# Oxygen profile after a multi-step anneal with changing surface solubility

An anneal with $n$ steps changes two things at each switch: the oxygen diffusivity in the silicon and the oxygen concentration at the wafer surface. This guide derives the final profile twice and then evaluates it for a two-step anneal. At each **Pause**, write down your prediction before reading on.

## Premises and notation

Silicon fills the half-space $x>0$, and its surface stays at $x=0$. Interstitial oxygen has the concentration $C(x,t)$, which starts at the uniform value $C_0$. Oxygen moves by diffusion alone: none is captured by precipitates or released from them. The diffusivity $D(t)>0$ may depend on time, but not on position or concentration.

During step $j$ the surface concentration has the constant value $C_{sj}$, set by temperature and ambient. Define

$$H(t)=\int_0^t D(t')\,dt',\qquad H_j=H(\text{end of step } j),\qquad H_0=0,$$

$$\Delta_j=C_{sj}-C_{s(j-1)},\qquad C_{s0}=C_0 .$$

Here $C_{s0}$ is a notation for the starting level, not an extra anneal step. The error functions are

$$\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-w^2}dw,\qquad \operatorname{erfc}z=1-\operatorname{erf}z .$$

The result to be derived is

$$\boxed{C(x)=C_0+\sum_{j=1}^{n}\left(C_{sj}-C_{s(j-1)}\right)\operatorname{erfc}\!\left[\frac{x}{2\sqrt{H_n-H_{j-1}}}\right]}$$

**Pause.** The diffusivity changes between steps. Which variable turns the diffusion equation into one with a constant coefficient?

Use $\tau=H(t)$ as the clock. Since $\partial C/\partial t=D\,\partial C/\partial\tau$, Fick's second law $\partial C/\partial t=D\,\partial^2C/\partial x^2$ becomes

$$\frac{\partial C}{\partial \tau}=\frac{\partial^2 C}{\partial x^2}.$$

The clock $\tau$ has the unit of length squared. Step $j$ occupies $H_{j-1}<\tau<H_j$. We seek the bounded solution, which is unique for these initial and boundary data with finitely many jumps.

## Route 1: transform the whole surface history

### Write the surface history as switches

Let $u=C-C_0$. Then $u(x,0)=0$, and during step $j$ the surface value is

$$C_{sj}-C_0=\sum_{k=1}^{j}\Delta_k .$$

**Pause.** Each $\Delta_k$ enters at the start of its step. When does it leave?

It never leaves, because the next step adds its own change to the existing sum. With the unit step $\theta$,

$$u(0,\tau)=\sum_{j=1}^{n}\Delta_j\,\theta(\tau-H_{j-1}).$$

This expression holds the last surface value beyond $\tau=H_n$. Up to $H_n$ the data are those of the original problem, so by uniqueness the solution there is the same.

### Solve in the transformed variable

For $p>0$ define $U(x,p)=\int_0^\infty e^{-p\tau}u(x,\tau)\,d\tau$. The initial value of $u$ is zero, so the diffusion equation becomes

$$pU=\frac{d^2U}{dx^2}.$$

Its solutions are combinations of $e^{x\sqrt p}$ and $e^{-x\sqrt p}$. Boundedness removes the growing one. The transform of the surface history fixes the remaining factor:

$$U(x,p)=\sum_{j=1}^{n}\Delta_j\,e^{-pH_{j-1}}\,\frac{e^{-x\sqrt p}}{p}.$$

**Pause.** Which function of $\tau$ should have the transform $e^{-x\sqrt p}/p$? It must vanish at $\tau=0$ for $x>0$ and equal 1 at $x=0$ for $\tau>0$.

### Prove the transform pair

The candidate is $\operatorname{erfc}[x/(2\sqrt\tau)]$. Integrate its transform by parts. The boundary terms vanish, which leaves

$$\int_0^\infty e^{-p\tau}\operatorname{erfc}\!\left(\frac{x}{2\sqrt\tau}\right)d\tau
=\frac1p\int_0^\infty e^{-p\tau}\frac{x}{2\sqrt\pi\,\tau^{3/2}}e^{-x^2/(4\tau)}d\tau .$$

Substitute $w=x/(2\sqrt\tau)$ and set $b=x\sqrt p/2$. The right side becomes $\dfrac{2}{p\sqrt\pi}J$, with

$$J=\int_0^\infty e^{-w^2-b^2/w^2}dw .$$

The substitution $w\to b/w$ gives a second form of $J$, whose integrand carries the factor $b/w^2$. Add the two forms:

$$2J=e^{-2b}\int_0^\infty\left(1+\frac{b}{w^2}\right)e^{-(w-b/w)^2}dw .$$

With $z=w-b/w$, the bracket times $dw$ is $dz$, and $z$ runs from $-\infty$ to $\infty$. Therefore $2J=\sqrt\pi\,e^{-2b}$, and the transform is $e^{-2b}/p=e^{-x\sqrt p}/p$, as required.

### Return to the clock

A factor $e^{-pH_{j-1}}$ delays a function by $H_{j-1}$. Lerch's theorem states that continuous functions with the same Laplace transform are equal. For $x>0$ this gives

$$u(x,\tau)=\sum_{j=1}^{n}\Delta_j\,\theta(\tau-H_{j-1})\operatorname{erfc}\!\left[\frac{x}{2\sqrt{\tau-H_{j-1}}}\right],$$

where each term is zero before its switch. At $\tau=H_n$ all switches have occurred. Adding $C_0$ gives the boxed result.

## Route 2: carry the profile through each step

This route uses no transform. It takes the profile at the end of one step as the initial profile of the next.

### Spread an odd profile

Within step $n$, set $v=C-C_{sn}$, so that $v=0$ at the surface. Extend the starting profile $v_0$ to negative $x$ as an odd function. With the Gaussian

$$g_a(x)=\frac{e^{-x^2/(4a)}}{\sqrt{4\pi a}},$$

the solution after an advance $\eta$ of the clock is

$$v(x,\eta)=\int_{-\infty}^{\infty}g_\eta(x-y)\,v_0(y)\,dy .$$

The Gaussian solves the diffusion equation and tends to a unit point source as $\eta\to0$. An even kernel acting on an odd profile gives an odd profile, so the surface condition $v(0,\eta)=0$ is met.

**Pause.** A constant $v_0=1$ on $x>0$ extends to the sign function. What shape does it take after the advance $a$?

The parts of the Gaussian beyond $\pm x$ cancel:

$$\int_{-\infty}^{\infty}g_a(x-y)\operatorname{sgn}(y)\,dy=\int_{-x}^{x}g_a(z)\,dz=\operatorname{erf}\!\left(\frac{x}{2\sqrt a}\right)\equiv E_a(x).$$

Set $E_0=\operatorname{sgn}$. Convolving two Gaussians adds their variances, here $2a$ and $2\eta$, so $g_\eta*g_a=g_{a+\eta}$. It follows that

$$g_\eta*E_a=E_{a+\eta}\qquad(a\ge0).$$

An error-function profile therefore stays an error function, and its clock argument grows by $\eta$.

### Go from one step to the next

The claim is that the profile at the end of step $n$, for $x>0$, is

$$C_n(x)=C_{sn}-\sum_{j=1}^{n}\Delta_jE_{H_n-H_{j-1}}(x).$$

For $n=0$ the sum is empty and the claim reads $C=C_{s0}=C_0$, which is the initial condition. Now suppose that the claim holds for $n-1$. At the start of step $n$,

$$v_0=C_{n-1}-C_{sn}=-\Delta_nE_0-\sum_{j=1}^{n-1}\Delta_jE_{H_{n-1}-H_{j-1}} .$$

**Pause.** Step $n$ advances the clock by $\eta=H_n-H_{n-1}$. What happens to each index?

Every index grows by this $\eta$. The index $0$ becomes $H_n-H_{n-1}$, and $H_{n-1}-H_{j-1}$ becomes $H_n-H_{j-1}$. Thus

$$v=-\sum_{j=1}^{n}\Delta_jE_{H_n-H_{j-1}},$$

and adding $C_{sn}$ proves the claim for $n$. By induction it holds for every number of steps.

Finally, use $C_{sn}=C_0+\sum_j\Delta_j$ and $1-\operatorname{erf}=\operatorname{erfc}$:

$$C_n(x)=C_0+\sum_{j=1}^{n}\Delta_j\operatorname{erfc}\!\left[\frac{x}{2\sqrt{H_n-H_{j-1}}}\right].$$

This is the boxed result again.

## Work through a two-step anneal

A model wafer is held at 1200 °C for 1 h in hydrogen, then at 1100 °C for 2 h in oxygen. The temperature and the surface concentration switch instantly between the steps. All material parameters are assumed:

- initial concentration $C_0$ = 8 × 10¹⁷ cm⁻³;
- surface concentration in hydrogen $C_{s1}$ = 10¹⁶ cm⁻³;
- surface concentration in oxygen $C_{s2}$ = 2.5 × 10¹⁷ cm⁻³;
- diffusivities $D_1$ = 3 × 10⁻¹⁰ cm²/s and $D_2$ = 7 × 10⁻¹¹ cm²/s.

The clock readings are $H_1=D_1t_1$ = 1.08 × 10⁻⁶ cm² and $H_2=H_1+D_2t_2$ = 1.58 × 10⁻⁶ cm².

**Pause.** Which clock interval belongs to the change made at the start of the hydrogen step?

It is the full $H_2$, since that change goes on spreading during the oxygen step. With $A=C_0-C_{s1}$ and $B=C_{s2}-C_{s1}$, the final profile is

$$C(x)=C_0-A\operatorname{erfc}\!\left(\frac{x}{2\sqrt{H_2}}\right)+B\operatorname{erfc}\!\left(\frac{x}{2\sqrt{H_2-H_1}}\right).$$

The two lengths are $2\sqrt{H_2}$ = 25.2 µm and $2\sqrt{H_2-H_1}$ = 14.2 µm.

| Depth (µm) | After hydrogen (cm⁻³) | After oxygen (cm⁻³) |
|---|---|---|
| 0 | 1.00 × 10¹⁶ | 2.50 × 10¹⁷ |
| 5 | 2.20 × 10¹⁷ | 3.33 × 10¹⁷ |
| 10 | 4.08 × 10¹⁷ | 4.23 × 10¹⁷ |
| 20 | 6.63 × 10¹⁷ | 6.05 × 10¹⁷ |
| 40 | 7.95 × 10¹⁷ | 7.81 × 10¹⁷ |

At 5 µm the second step raises the concentration; at 20 µm it lowers it.

### Predict the direction of the surface flux

**Pause.** The oxygen step raises the surface concentration, yet $C_{s2}$ is below $C_0$. Does oxygen enter or leave the wafer during this step?

Let $\eta$ be the clock advance since the switch. Differentiating the profile at the surface gives

$$\left.\frac{\partial C}{\partial x}\right|_{0}=\frac{1}{\sqrt\pi}\left(\frac{A}{\sqrt{H_1+\eta}}-\frac{B}{\sqrt\eta}\right).$$

A negative gradient drives oxygen inward, and a positive one drives it outward. Just after the switch the second term dominates, so oxygen enters. Since $A>B>0$, the flux reverses once, at

$$\eta^*=H_1\frac{B^2}{A^2-B^2}.$$

In this model the reversal comes 26.1 minutes into the oxygen step. Oxygen enters before that time and leaves after it.

### Find the depth of the oxygen-poor layer

Define the denuded depth by an assumed concentration criterion, $C(x_d)$ = 5 × 10¹⁷ cm⁻³. At the end of the anneal

$$\frac{\partial C}{\partial x}=\frac{A}{\sqrt{\pi H_2}}e^{-x^2/(4H_2)}-\frac{B}{\sqrt{\pi(H_2-H_1)}}e^{-x^2/[4(H_2-H_1)]}.$$

The first term exceeds the second at $x=0$, and the second decays faster with depth. The final profile therefore rises throughout, and the criterion is met at one depth. That depth is 12.9 µm after the hydrogen step and 14.1 µm after the oxygen step. The layer deepens even though its surface is partly refilled.

Finding the depth of the oxygen-poor layer means reading off where each profile meets the horizontal line $C$ = 5 × 10¹⁷ cm⁻³. The profiles are plotted after 1 h at 1200 °C in hydrogen and after the further 2 h at 1100 °C in oxygen, with the assumed concentrations and diffusivities listed above. The oxygen step lifts the profile near the surface and lowers it farther in; the two curves cross below the line, so the later profile reaches the criterion at the greater depth.

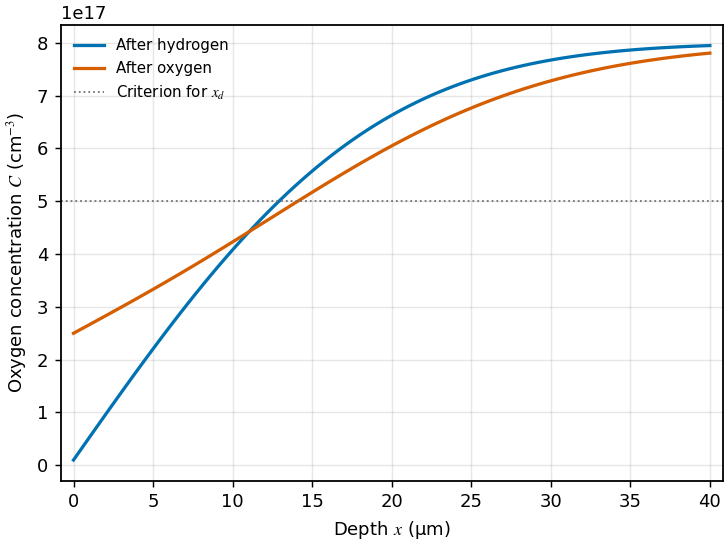

### Check the oxygen balance

**Pause.** Has the wafer lost more oxygen at the end of the second step than at the end of the first?

Since $\int_0^\infty\operatorname{erfc}[x/(2\sqrt a)]\,dx=2\sqrt{a/\pi}$, the loss per unit area through this surface is

$$Q_1=\frac{2A\sqrt{H_1}}{\sqrt\pi},\qquad Q_2=\frac{2}{\sqrt\pi}\left(A\sqrt{H_2}-B\sqrt{H_2-H_1}\right).$$

The values are $Q_1$ = 9.264 × 10¹⁴ cm⁻² and $Q_2$ = 9.297 × 10¹⁴ cm⁻². The loss after the flux reversal thus exceeds the uptake before it.

## What each route assumes

Both routes assume the premises stated at the start: a half-space with a fixed surface, diffusion without precipitation or dissolution, a diffusivity that depends on time alone, a uniform initial concentration, and a constant surface concentration within each step. Both select the bounded solution.

**Route 1** further uses:

- the surface history as one sum of switches, with the last value held on;
- a zero initial value of $u$, which makes the transformed equation homogeneous;
- the existence of the Laplace transform, secured by boundedness, and Lerch's theorem for the return.

**Route 2** further uses:

- a surface value that is constant within the step, so that subtracting it leaves a zero boundary value;
- the odd extension about $x=0$, which keeps that boundary value at zero;
- the addition of Gaussian variances, and induction over the steps.

In Route 2 the uniform initial concentration enters through the case $n=0$. For another bounded initial profile, the same Gaussian integral carries the profile through each step, but the boxed sum no longer follows from that starting case.